# Bond and atomic hardness from slab polarisation

## Problem

In split-charge equilibration (SI units), moving a charge $q$ along a nearest-neighbour bond costs $\kappa q^2/2$, and an atomic charge $Q$ costs $\eta Q^2/2$. Take a simple cubic model lattice with assumed spacing $a$ = 0.23 nm and $\kappa\ge0$. Treat each (100) plane as a uniformly charged sheet, absorbing short-range Coulomb corrections into the effective hardness $\eta>0$.

A neutral slab of $N$ planes in a normal applied field $E_0$ acquires the dipole moment $\varepsilon_0E_0\ell$ per area. These values, made for the exercise, have independent standard errors $\sigma$ = 0.002 nm:

| Solid | $\ell_1$ (nm), $N_1$ = 6 | $\ell_2$ (nm), $N_2$ = 18 |
|---|---|---|
| A | 0.831 | 2.883 |
| B | 1.125 | 3.884 |

(a) Derive the dielectric constant $\varepsilon_r$ and penetration depth $\delta$.

(b) Infer $\kappa$ and $\eta$ with their errors.

(c) Compare B with a Thomas–Fermi model metal, assuming one free electron per site.

## Solution

**(a)** Let $q_n$ be the charge moved per bond from plane $n$ to $n+1$, with $q_0=q_N=0$, so that $Q_n=q_{n-1}-q_n$. By Gauss's law the field between these planes is $E_0-q_n/(\varepsilon_0a^2)$. Its induced part stores $q_n^2/(2\varepsilon_0a)$ per atomic column, so the column energy is

$$U=\sum_{n=1}^{N}\left[\frac K2q_n^2+\frac\eta2(q_{n-1}-q_n)^2-aE_0q_n\right],\qquad K=\kappa+\frac1{\varepsilon_0a}.$$

Minimising gives $Kq_n-\eta(q_{n+1}-2q_n+q_{n-1})=aE_0$, solved by

$$q_n=\frac{aE_0}{K}\left[1-\frac{\cosh[(n-N/2)a/\delta]}{\cosh(Na/2\delta)}\right],\qquad \sinh\frac a{2\delta}=\frac a{2\lambda},$$

where $\lambda=a\sqrt{\eta/K}$. Deep inside a thick slab the field is $E_0\kappa/K=E_0/\varepsilon_r$. Hence

$$\boxed{\varepsilon_r=1+\frac1{\varepsilon_0a\kappa},\qquad \lambda=a\sqrt{\frac{\eta}{\kappa+1/(\varepsilon_0a)}}}$$

and $\delta\to\lambda$ for $\lambda\gg a$. For $\kappa\to0$, $\varepsilon_r$ diverges: this is metallic charge equilibration (QEq). For $\eta\to0$, only bond terms remain and $\delta\to0$: this is the atom–atom charge-transfer limit.

**(b)** Summing $\ell=\sum_nq_n/(\varepsilon_0aE_0)$ gives

$$\ell=s\left[Na-D\tanh\frac{Na}{2\delta}\right],$$

$$s=\frac1{\varepsilon_0aK}=1-\frac1{\varepsilon_r},\qquad D=a\coth\frac a{2\delta}=\sqrt{a^2+4\lambda^2}.$$

For $Na\gg\delta$, replace the tanh by 1. With $\Delta=\ell_2-\ell_1$,

$$s=\frac{\Delta}{(N_2-N_1)a},\qquad D=N_1a-\frac{\ell_1}{s},$$

$$\kappa=\frac{1/s-1}{\varepsilon_0a},\qquad \lambda=\frac{\sqrt{D^2-a^2}}2,\qquad \eta=\frac{\lambda^2}{\varepsilon_0a^3s}.$$

To first order, data errors propagate as

$$\frac{ds}{s}=\frac{d\ell_2-d\ell_1}{\Delta},\qquad dD=\frac{\ell_1\,d\ell_2-\ell_2\,d\ell_1}{s\Delta},\qquad \frac{d\eta}{\eta}=\frac{D\,dD}{2\lambda^2}-\frac{ds}{s}.$$

Since $s$ and $D$ share the same data, collect the coefficients of $d\ell_1$ and $d\ell_2$ before adding in quadrature. With $w=D/(2s\lambda^2)$,

$$\sigma_s=\frac{\sqrt2\,s\sigma}{\Delta},\qquad \sigma_\kappa=\frac{\sigma_s}{\varepsilon_0as^2},\qquad \sigma_\lambda=\frac{D\sigma\sqrt{\ell_1^2+\ell_2^2}}{4\lambda s\Delta},$$

$$\frac{\sigma_\eta}{\eta}=\frac\sigma\Delta\sqrt{(w\ell_1-1)^2+(w\ell_2-1)^2}.$$

With $e$ the elementary charge:

| Quantity | A | B |
|---|---|---|
| $s$ | 0.7435 ± 0.0010 | 0.9996 ± 0.0010 |
| $D$ (nm) | 0.262 | 0.255 |
| $e^2\kappa$ (eV) | 27.14 ± 0.15 | 0.03 ± 0.08 |
| $e^2\eta$ (eV) | 7.9 ± 1.0 | 4.4 ± 0.6 |
| $\lambda$ (nm) | 0.0630 ± 0.0041 | 0.0546 ± 0.0034 |
| $\delta$ (nm) | 0.084 | 0.077 |

The largest change in $\ell$ on restoring the tanh is 3.1 × 10⁻⁸ nm, far below $\sigma$.

Solid A has $\varepsilon_r$ = 3.898 ± 0.016, the error being $\varepsilon_r^2\sigma_s$. For B, $\kappa$ lies within one standard error of zero, so the data give a lower bound: at two standard errors, $\varepsilon_r>1/(1-s+2\sigma_s)$ = 410.

The plot below shows the field between planes, $E_n=E_0-q_n/(\varepsilon_0a^2)$, across the slab of $N$ = 6 planes with the inferred $s$ and $\delta$; only integer $n$ is physical, and the curves interpolate between these values. The two solids have similar penetration depths, and in both the screening is nearly complete one bond in from the surface. They differ in the interior, where the field in A levels off at $E_0/\varepsilon_r$ = 0.257 $E_0$ while that in B falls almost to zero, as in a metal.

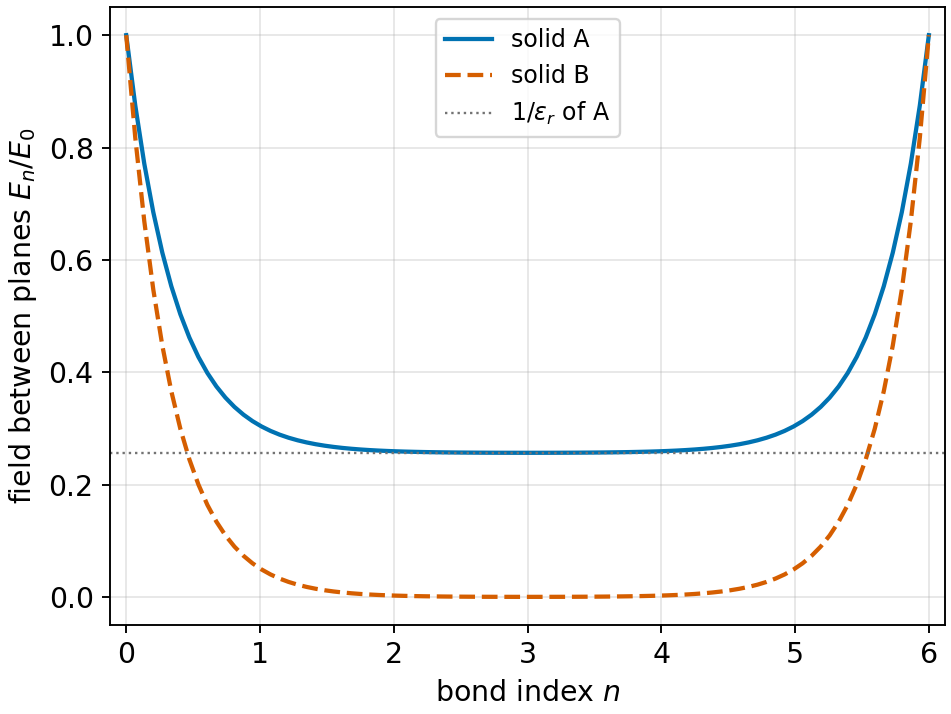

**(c)** The free-electron metal has Fermi energy $E_F=\hbar^2(3\pi^2)^{2/3}/(2m_ea^2)$ = 6.89 eV and density of states $g=3/(2a^3E_F)$ per volume. A small site charge $Q$ shifts the Fermi energy by $-Q/(ega^3)$, which corresponds to $e^2\eta=1/(ga^3)=2E_F/3$ = 4.60 eV. At $\kappa=0$ this hardness gives

$$\lambda=\sqrt{\varepsilon_0a^3\eta}=\sqrt{\frac{\varepsilon_0}{e^2g}}=\lambda_{\rm TF},$$

the Thomas–Fermi length, here 0.0556 nm. Both $\eta$ and $\lambda$ of B agree with this model metal within one standard error. Because $\lambda<a$, the condition for $\delta\to\lambda$ is not met: the plane-to-plane decay length of B is $\delta$ = 1.4 $\lambda$.